\section*{Does a tensile nitride edge stretch or compress the silicon, and by how much?}

\textbf{Question.} A long, straight edge of a tensile SiN mask lies on a Si (001) wafer, parallel to [010]. The mask covers one side of the edge and the other side is bare. I keep losing the sign of the stress in the silicon, and I do not know whether the elastic anisotropy of Si matters. My data are:
\begin{itemize}
\item mask thickness $h=100$ nm;
\item film stress perpendicular to the edge, far inside the mask, $\sigma_0=1$ GPa (assumed, tensile);
\item width of the zone beside the edge in which the mask passes its force to the wafer, $w=100$ nm (assumed);
\item elastic constants of Si, $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa, $C_{44}=79.51$ GPa (compiled values, Oses 2018).
\end{itemize}
What force does the edge exert on the wafer? What is the surface stress in the silicon at distances $d=500$, 1000 and 2000 nm on either side? And how far from the edge must a device sit if the magnitude of this stress may not exceed 20 MPa?

\bigskip
\textbf{Answer.} The edge pulls the wafer surface \emph{towards the mask} with a force per unit length $F=\sigma_0h$. The bare silicon next to the edge is therefore in tension, and the silicon beneath the mask is in compression. For an isotropic substrate the surface stress is $\pm 2F/(\pi d)$. For your cubic Si the form is the same, but the factor 2 is replaced by a smaller number that follows from the elastic constants.

\subsection*{Conventions and premises}

Let $x$ run along the surface, perpendicular to the edge, and let $y$ run into the wafer. The mask covers $x<0$, its edge is at $x=0$, and the bare surface is $x>0$. Tension is positive. The wafer is a linear elastic half-space $y>0$ in plane strain, with no strain along the edge and no other load. The mask is thin, and its force per unit length is uniform beyond the transfer zone $-w<x<0$.

\subsection*{Step 1: the force from the edge}

Let $N(x)$ be the tensile force in the mask per unit length of edge, and let $t(x)$ be the shear traction that the mask exerts on the wafer, positive along $+x$. The wafer exerts $-t$ on the mask, so a mask element of length $dx$ is in equilibrium if
\begin{equation}
N(x+dx)-N(x)-t\,dx=0,\qquad\text{so}\qquad t=\frac{dN}{dx}.
\end{equation}
The end face is free, which gives $N(0)=0$. Far inside the mask, $N=\sigma_0h$. The total force on the wafer is then
\begin{equation}
\int_{-\infty}^{0}t\,dx=N(0)-N(-\infty)=-\sigma_0h .
\end{equation}
The minus sign means that the force points along $-x$, towards the mask. Its magnitude is
\begin{equation}
F=\sigma_0h=(1\ \mathrm{GPa})(100\ \mathrm{nm})=100\ \mathrm{N/m}.
\end{equation}

For the next two steps I place this whole force at $x=0$. Step 4 puts bounds on the effect of its actual spread.

\subsection*{Step 2: an isotropic substrate}

Use polar coordinates with $\theta=0$ along the bare surface and $\theta=\pi$ along the surface beneath the mask. Try a purely radial stress,
\begin{equation}
\sigma_{rr}=\frac{C\cos\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .
\label{radial}
\end{equation}
It meets each requirement:
\begin{itemize}
\item Radial equilibrium, $\partial\sigma_{rr}/\partial r+\sigma_{rr}/r=0$, holds because $\sigma_{rr}\propto1/r$. Tangential equilibrium holds because the other components vanish.
\item Compatibility without body forces requires $\nabla^2(\sigma_{xx}+\sigma_{yy})=0$. Here the sum is $Cx/(x^2+y^2)$, which is harmonic away from the origin.
\item The surface carries no traction except at the origin.
\end{itemize}

The constant follows from the balance of a half-disc of radius $r$ around the edge. The mask pulls it with $-F$ along $x$, and the rest of the wafer acts on its curved face:
\begin{equation}
-F+\int_0^{\pi}\sigma_{rr}\cos\theta\;r\,d\theta=-F+\frac{\pi C}{2}=0,
\qquad C=\frac{2F}{\pi}.
\end{equation}
On the surface the radial direction is the $x$ direction, so at distance $d$ from the edge
\begin{equation}
\sigma_{xx}=+\frac{2F}{\pi d}\ \text{(bare side)},\qquad
\sigma_{xx}=-\frac{2F}{\pi d}\ \text{(beneath the mask)}.
\label{iso}
\end{equation}
No elastic constant appears. At $d=1000$ nm,
\begin{equation}
\frac{2F}{\pi d}=\frac{2\,(100\ \mathrm{N/m})}{\pi\,(1000\ \mathrm{nm})}=63.7\ \mathrm{MPa}.
\end{equation}

\subsection*{Step 3: cubic silicon}

With the edge along [010] on (001), $x$ and $y$ both lie along cube axes. In plane strain,
\begin{equation}
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{yy},\quad
\sigma_{yy}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy},\quad
\sigma_{xy}=C_{44}\gamma_{xy}.
\end{equation}
Write the stresses with an Airy function, $\sigma_{xx}=\phi_{,yy}$, $\sigma_{yy}=\phi_{,xx}$, $\sigma_{xy}=-\phi_{,xy}$. Equilibrium is then satisfied. Solving for the strains and inserting them into $\varepsilon_{xx,yy}+\varepsilon_{yy,xx}=\gamma_{xy,xy}$ gives
\begin{equation}
\phi_{,xxxx}+k\,\phi_{,xxyy}+\phi_{,yyyy}=0,\qquad
k=\frac{C_{11}^2-C_{12}^2}{C_{11}C_{44}}-\frac{2C_{12}}{C_{11}} .
\label{kdef}
\end{equation}
Isotropy means $C_{11}-C_{12}=2C_{44}$, which gives $k=2$. Your data for Si give $k=1.001$.

The field that replaces \eqref{radial} is
\begin{equation}
(\sigma_{xx},\sigma_{xy},\sigma_{yy})=\frac{B}{q}\,(x^3,\;x^2y,\;xy^2),\qquad q=x^4+kx^2y^2+y^4 .
\label{cubic}
\end{equation}
To see that it solves \eqref{kdef}, let $\mu_j$ be the four roots of $\mu^4+k\mu^2+1=0$. They are distinct and not real for $-2<k<2$, which includes the value for Si. Then $q=\prod_j(x+\mu_jy)$. At $x=-\mu_jy$ the numerators $xy^2$, $x^2y$ and $x^3$ stand in the ratio $1:-\mu_j:\mu_j^2$, so partial fractions give
\begin{equation}
\sigma_{yy}=\sum_j\frac{c_j}{x+\mu_jy},\quad
\sigma_{xy}=-\sum_j\frac{\mu_jc_j}{x+\mu_jy},\quad
\sigma_{xx}=\sum_j\frac{\mu_j^2c_j}{x+\mu_jy}.
\end{equation}
These are the stresses of $\phi=\sum_jc_jf(x+\mu_jy)$ with $f''(z)=1/z$. Each term satisfies \eqref{kdef}, because the equation multiplies $f''''$ by $1+k\mu_j^2+\mu_j^4=0$.

The surface $y=0$ is again free of traction away from the origin. For the constant $B$, consider the layer between the surface and a fixed depth $y$. The stress on its distant ends falls as $1/|x|$ and contributes no force in the limit. The shear on its lower face must therefore balance the pull of the mask:
\begin{equation}
F=\int_{-\infty}^{\infty}\sigma_{xy}\,dx
=B\int_{-\infty}^{\infty}\frac{u^2\,du}{u^4+ku^2+1}
=\frac{\pi B}{\sqrt{k+2}},\qquad u=\frac{x}{y}.
\end{equation}
Since $\sigma_{xx}=B/x$ on the surface,
\begin{equation}
\sigma_{xx}=\pm\frac{\sqrt{k+2}\,F}{\pi d},
\label{final}
\end{equation}
with plus on the bare side and minus beneath the mask. Setting $k=2$ recovers \eqref{iso}. For Si in this orientation $\sqrt{k+2}=1.732$, so the stress is 0.866 times the isotropic result. The magnitudes are:

\begin{center}
\begin{tabular}{ccc}
$d$ (nm) & isotropic substrate (MPa) & cubic Si (MPa)\\
\hline
500 & 127 & 110\\
1000 & 63.7 & 55.1\\
2000 & 31.8 & 27.6
\end{tabular}
\end{center}

Because $\sigma_0$ is assumed, these are stresses for your model mask.

\subsection*{Step 4: what ``far from the edge'' means}

The mask passes its force to the wafer over the width $w$, not at a point. Let $p(s)$ be the shear traction towards the mask at $x=-s$, with $p\ge0$ and $\int_0^wp\,ds=F$. Superposing \eqref{final} gives, on the bare side,
\begin{equation}
\sigma_{xx}(d)=\frac{\sqrt{k+2}}{\pi}\int_0^w\frac{p(s)\,ds}{d+s},
\end{equation}
and, beneath the mask at $d>w$,
\begin{equation}
\sigma_{xx}(-d)=-\frac{\sqrt{k+2}}{\pi}\int_0^w\frac{p(s)\,ds}{d-s}.
\end{equation}
Normal tractions in the zone do not alter these values. A normal line force has the field $(\sigma_{xx},\sigma_{xy},\sigma_{yy})\propto(x^2y,\,xy^2,\,y^3)/q$, which vanishes on the surface away from its point of action.

Replacing $s$ by its extreme values bounds both integrals, whatever the shape of $p$:
\begin{equation}
\frac{\sqrt{k+2}\,F}{\pi(d+w)}\le\sigma_{xx}(d)\le\frac{\sqrt{k+2}\,F}{\pi d},\qquad
\frac{\sqrt{k+2}\,F}{\pi d}\le|\sigma_{xx}(-d)|\le\frac{\sqrt{k+2}\,F}{\pi(d-w)} .
\label{bounds}
\end{equation}
At $d=1000$ nm the tension on the bare side lies between 50.1 and 55.1 MPa. The compression beneath the mask lies between 55.1 and 61.3 MPa. Both ranges close on \eqref{final} as $w/d\to0$, and this is the sense in which the edge acts as a line force.

\subsection*{Step 5: the distance for your device}

Set the upper bound on the bare side equal to the permitted magnitude $\sigma_{\rm lim}=20$ MPa:
\begin{equation}
d_{\rm lim}=\frac{\sqrt{k+2}\,F}{\pi\sigma_{\rm lim}}
=\frac{1.732\,(100\ \mathrm{N/m})}{\pi\,(20\ \mathrm{MPa})}
=2760\ \mathrm{nm}.
\end{equation}
On the bare side, a device at this distance or farther meets the limit. Beneath the mask, the upper bound in \eqref{bounds} contains $d-w$, so the sufficient distance is $d_{\rm lim}+w=2860$ nm.

The plot below shows the surface stress in cubic Si against the distance $d$ from the edge, taken at its largest possible magnitude on each side, for $\sigma_0=1$ GPa, $h=100$ nm and $w=100$ nm. The bare side is in tension and the silicon beneath the mask is in compression, and both stresses fade with distance. Each side meets your limit where its curve enters the band between the lines at $\pm\sigma_{\rm lim}$, slightly farther out beneath the mask than on the bare side.

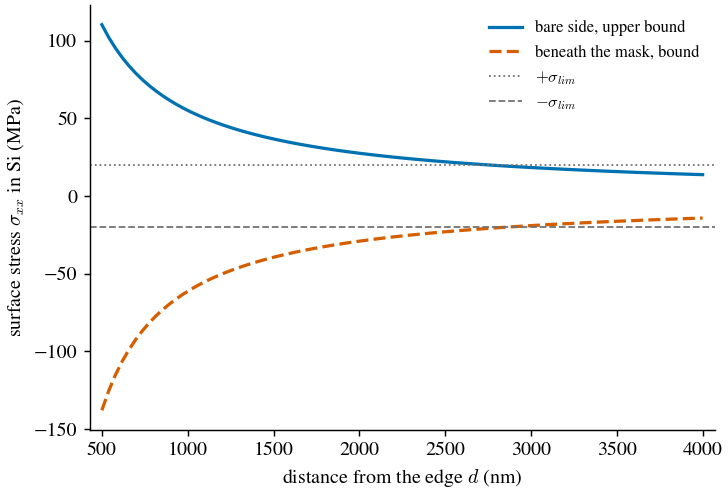

\subsection*{Keeping the sign straight}

The tensile mask tries to shorten and drags the surface with it, towards $-x$. Silicon ahead of that pull, beneath the mask, is pushed together. Silicon behind it, on the bare side, is drawn out. A compressive mask has $\sigma_0<0$, which reverses $F$ and both stresses.